# Limits and scaling of the Tonks gas in a harmonic trap

## Dimensional analysis

**Lecturer:** Take $N\ge 2$ identical spinless bosons of mass $m$ on a line, with a trap of angular frequency $\omega$ and a contact repulsion $g>0$:

$$H=\sum_{j=1}^N\left(-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x_j^2}+\frac{m\omega^2x_j^2}{2}\right)+g\sum_{j<k}\delta(x_j-x_k).$$

Measure lengths in $a=\sqrt{\hbar/(m\omega)}$ and energies in $\hbar\omega$, unless units are shown. At temperature $T$ three parameters remain: $N$ and

$$\lambda=\frac{g}{\hbar\omega a}=\frac{a}{\ell},\qquad t=\frac{k_BT}{\hbar\omega},$$

where $\ell=\hbar^2/(mg)$. We begin at $t=0$.

**Student:** A tighter trap pushes the atoms together. Doesn't that make the coupling stronger?

**Lecturer:** It makes it weaker. At fixed $g$ the contact energy $g/a$ grows as $\omega^{1/2}$, but the level spacing grows as $\omega$, so $\lambda\propto\omega^{-1/2}$.

## Infinite coupling

**Student:** Why doesn't the energy diverge as $\lambda\to\infty$?

**Lecturer:** The wave function avoids contact. In the separation $r=x_j-x_k$, the kinetic and contact terms of a pair are $-\partial_r^2+\lambda\delta(r)$. Integrating across $r=0$, with $\psi$ even in $r$, gives

$$2\,\partial_r\psi\big|_{r=0^+}=\lambda\,\psi\big|_{r=0}.\tag{1}$$

As $\lambda\to\infty$, the Tonks limit, $\psi$ vanishes at contact. In the sector $x_1<\dots<x_N$ it then obeys the same equation and boundary conditions as for free spinless fermions. The two systems share their spectrum and, state by state, $|\psi|^2$.

Fill the orbitals $\varphi_k=H_k(x)e^{-x^2/2}/\sqrt{2^kk!\sqrt\pi}$ for $k=0,\dots,N-1$. The Hermite polynomial $H_k$ has degree $k$, so column operations reduce the Slater determinant to a Vandermonde product times a Gaussian. Continue it symmetrically out of the sector. With units and a normalisation constant $C$,

$$\psi_0=C\prod_{j<k}|x_j-x_k|\,e^{-\sum_jx_j^2/(2a^2)},\qquad E_0=\hbar\omega\sum_{k=0}^{N-1}\left(k+\tfrac12\right)=\frac{N^2\hbar\omega}{2}.$$

The density is that of the fermions, $n=\sum_k\varphi_k^2$, summed over the filled orbitals.

## Few and many particles

**Student:** That sum hides how the cloud scales with $N$.

**Lecturer:** For $N\gg1$, count semiclassically, with one particle per phase-space area $2\pi$. The filled disc $x^2+p^2\le R^2$ has area $2\pi N$, so $R=\sqrt{2N}$. The local Fermi momentum is $p_F=\sqrt{2N-x^2}$ and $n=p_F/\pi$. With units, the profile is the semicircle

$$n(x)\simeq\frac{1}{\pi a}\sqrt{2N-\frac{x^2}{a^2}},\qquad |x|<a\sqrt{2N}.$$

**Student:** I have 15 atoms. Why should that count as large?

**Lecturer:** Compute the correction at the centre. Odd orbitals vanish there, and $\varphi_{2k}(0)^2=\binom{2k}{k}/(4^k\sqrt\pi)$. With $P=\lceil N/2\rceil$ even orbitals filled, induction on $P$ gives

$$n(0)=\frac2\pi\,\frac{\Gamma(P+\frac12)}{\Gamma(P)}.$$

By Stirling's series the gamma ratio is $\sqrt P\,[1-1/(8P)+\dots]$. Inserting $P=N/2$ or $(N+1)/2$ gives

$$n(0)=\frac{\sqrt{2N}}{\pi}\left[1-\frac{(-1)^N}{4N}+O(N^{-2})\right].$$

For $N=2$ the true value lies 11.4% below the semicircle. For your atoms it lies 1.68% above, and the $1/(4N)$ term gives 1.67%.

**Student:** But the semicircle has infinite slope at its edge. A finite sum of smooth orbitals cannot do that.

**Lecturer:** The edge has its own scale. At a distance $d\ll R$ inside it, $p_F\simeq\sqrt{2Rd}$, and semiclassical counting requires $p_Fd\gg1$. The crossover $p_Fd=1$ defines the edge width

$$w=(2R)^{-1/3}=\frac{N^{-1/6}}{\sqrt2},\qquad \frac wR=\frac{1}{2N^{2/3}}.$$

The semicircle applies for $R-|x|\gg w$.

## Weak and strong coupling

**Student:** My coupling is finite. How large must it be?

**Lecturer:** Approach from both ends. At $\lambda=0$ all bosons occupy $\varphi_0$. Each pair contributes $\lambda\int\varphi_0^4\,dx=\lambda/\sqrt{2\pi}$ in first order, so

$$E=\frac N2+\frac{N(N-1)}{2\sqrt{2\pi}}\,\lambda+O(\lambda^2).$$

Define the first crossover by equating the two terms: $\lambda_1=\sqrt{2\pi}/(N-1)$.

**Student:** At the other end the perturbation is infinite. What can you expand in?

**Lecturer:** In $1/\lambda$. The Hellmann–Feynman theorem gives $dE/d\lambda=\sum_{j<k}\langle\delta(x_j-x_k)\rangle$. By (1), $|\psi|^2$ at contact equals $4|\partial_r\psi|^2/\lambda^2$, and to leading order the slope is that of $\psi_0$.

That slope follows from the fermion pair density, normalised to $N(N-1)$. Expanding it for $y\to x$,

$$n(x)n(y)-\Big[\sum_k\varphi_k(x)\varphi_k(y)\Big]^2\simeq(x-y)^2\left(n\tau-\tfrac14n'^2\right),$$

where $\tau=\sum_k\varphi_k'^2$ and primes denote $d/dx$. Counting each pair once halves the factor 4. Hence $dE/d\lambda\simeq K_N/\lambda^2$, and

$$E\simeq\frac{N^2}{2}-\frac{K_N}{\lambda},\qquad K_N=2\int\left(n\tau-\tfrac14n'^2\right)dx.$$

Two particles have $K_2=2\sqrt{2/\pi}$. For large $N$, phase-space counting gives $\tau=p_F^3/(3\pi)=\pi^2n^3/3$. In the bulk $n\tau$ is of order $N^2$, while $n'^2\sim(n/R)^2$ is of order 1, so

$$K_N\simeq\frac{2\pi^2}{3}\int n^4\,dx=\frac{32\,(2N)^{5/2}}{45\pi^2}.$$

For 15 atoms this gives 355, against 352 from the orbital sums.

Define the second crossover by equating $K_N/\lambda$ with $N^2/2$:

$$\lambda_2=\frac{2K_N}{N^2}\simeq\frac{256}{45\pi^2}\sqrt{2N}.$$

The relative energy correction is then $-\lambda_2/\lambda$.

**Student:** So $\lambda\gg1$ isn't enough?

**Lecturer:** You need $\lambda\gg\sqrt N$. Introduce $\gamma=\pi\lambda/\sqrt{2N}$, the central particle spacing of the semicircle divided by $\ell$. At large $N$ the relative correction is $-256/(45\pi\gamma)$, so the spacing must be large compared with $\ell$.

**Student:** Then $\lambda_1$ falls with $N$ while $\lambda_2$ rises. What fills the gap?

**Lecturer:** For $N\gg1$ and $1/N\ll\lambda\ll\sqrt N$, adopt the Thomas–Fermi mean-field model: all bosons share one orbital, whose kinetic energy is dropped. Minimising $\frac12\int(x^2n+\lambda n^2)\,dx$ at fixed $N$, with chemical potential $\mu$, gives $n=(\mu-x^2/2)/\lambda$ wherever this is positive. Integration yields

$$\mu=\left(\frac{3N\lambda}{4\sqrt2}\right)^{2/3},\qquad E=\tfrac35N\mu.$$

This energy is of order $N$ at $\lambda\sim1/N$ and of order $N^2$ at $\lambda\sim\sqrt N$, so its scaling joins both ends.

## Low and high temperature

**Student:** Surely $E_0$ stops describing the energy once $k_BT$ exceeds $\hbar\omega$?

**Lecturer:** Take $\lambda\to\infty$ first and use the canonical ensemble. Each fermion configuration arises in one way from the ground state by lifting the top $j$ particles through $s_j=0,1,2,\dots$ levels, for $j=1,\dots,N$. The cost is $\sum_jjs_j$, the excitation spectrum of $N$ independent oscillators with frequencies $j$. Therefore

$$E=\frac{N^2}{2}+\sum_{j=1}^N\frac{j}{e^{j/t}-1}.\tag{2}$$

For $t\ll1$ the term $j=1$ leads. For $1\ll t\ll N$, extend the sum to infinity and apply the Euler–Maclaurin formula: the integral is $\pi^2t^2/6$ and the endpoint term is $-t/2$. For $t\gg N$, expand each term as $t-j/2$. Thus

$$E\simeq\begin{cases}N^2/2+e^{-1/t}, & t\ll1,\\ N^2/2+\pi^2t^2/6-t/2, & 1\ll t\ll N,\\ Nt+N(N-1)/4, & t\gg N.\end{cases}$$

At $t\sim1$ the thermal energy is a fraction of order $1/N^2$ of $E_0$. It becomes comparable to $E_0$ at $t\sim N$, the crossover to classical equipartition.

As $t$ rises at fixed $N$ = 15 and infinite coupling, the energy (2), plotted on logarithmic axes, stays close to $E_0$ through $t=1$ and has more than doubled by $t=N$. The intermediate-temperature formula follows the initial rise but overshoots as $t$ approaches $N$. There the high-temperature formula takes over, approaching the full sum from below.

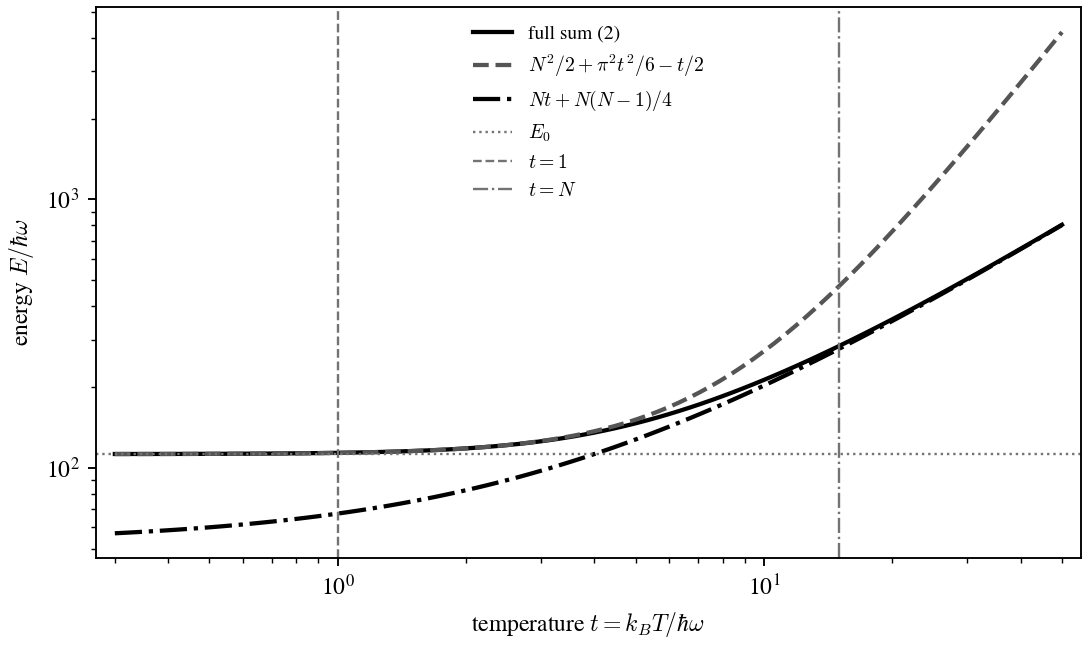

## Numbers for a tube of rubidium

**Student:** Each of my tubes holds 15 atoms of $^{87}$Rb, of mass 86.909 amu, at an axial frequency of 60 Hz. Where does that put me?

**Lecturer:** Treating each tube as this one-dimensional model gives the following scales.

| Quantity | Value |
|---|---|
| Oscillator length $a$ | 1.39 µm |
| Tonks energy $E_0/h$ | 6.75 kHz |
| Semicircle radius | 7.63 µm |
| Edge width | 0.627 µm |
| Central density, semicircle | 1.25 µm⁻¹ |
| Central density, orbital sum | 1.27 µm⁻¹ |
| Weak-coupling crossover $\lambda_1$ | 0.179 |
| Strong-coupling crossover $\lambda_2=2K_N/N^2$ | 3.13 |
| Temperature at $t=1$ | 2.88 nK |
| Temperature at $t=N$ | 43.2 nK |

The Tonks regime requires $\ell\ll a/\lambda_2$, which is 445 nm. For an assumed $\ell$ of 25 nm, the model has $\lambda$ = 55.7, and the leading correction lowers the ground-state energy by 5.6%.

An assumed temperature of 5 nK gives $t$ = 1.74, between the two thermal crossovers. At infinite coupling, (2) then adds 4.13 $\hbar\omega$, or 3.7% of $E_0$. The intermediate-temperature formula gives 4.09 $\hbar\omega$.

**Student:** If I load twice as many atoms, don't I move towards weaker coupling?

**Lecturer:** At fixed $\omega$ you do. But at large $N$ and fixed $g$, the ratio $\lambda_2/\lambda$ scales as $\sqrt{N\omega}$, and the upper crossover temperature is $N\hbar\omega/k_B$. Doubling $N$ while halving $\omega$ leaves both unchanged.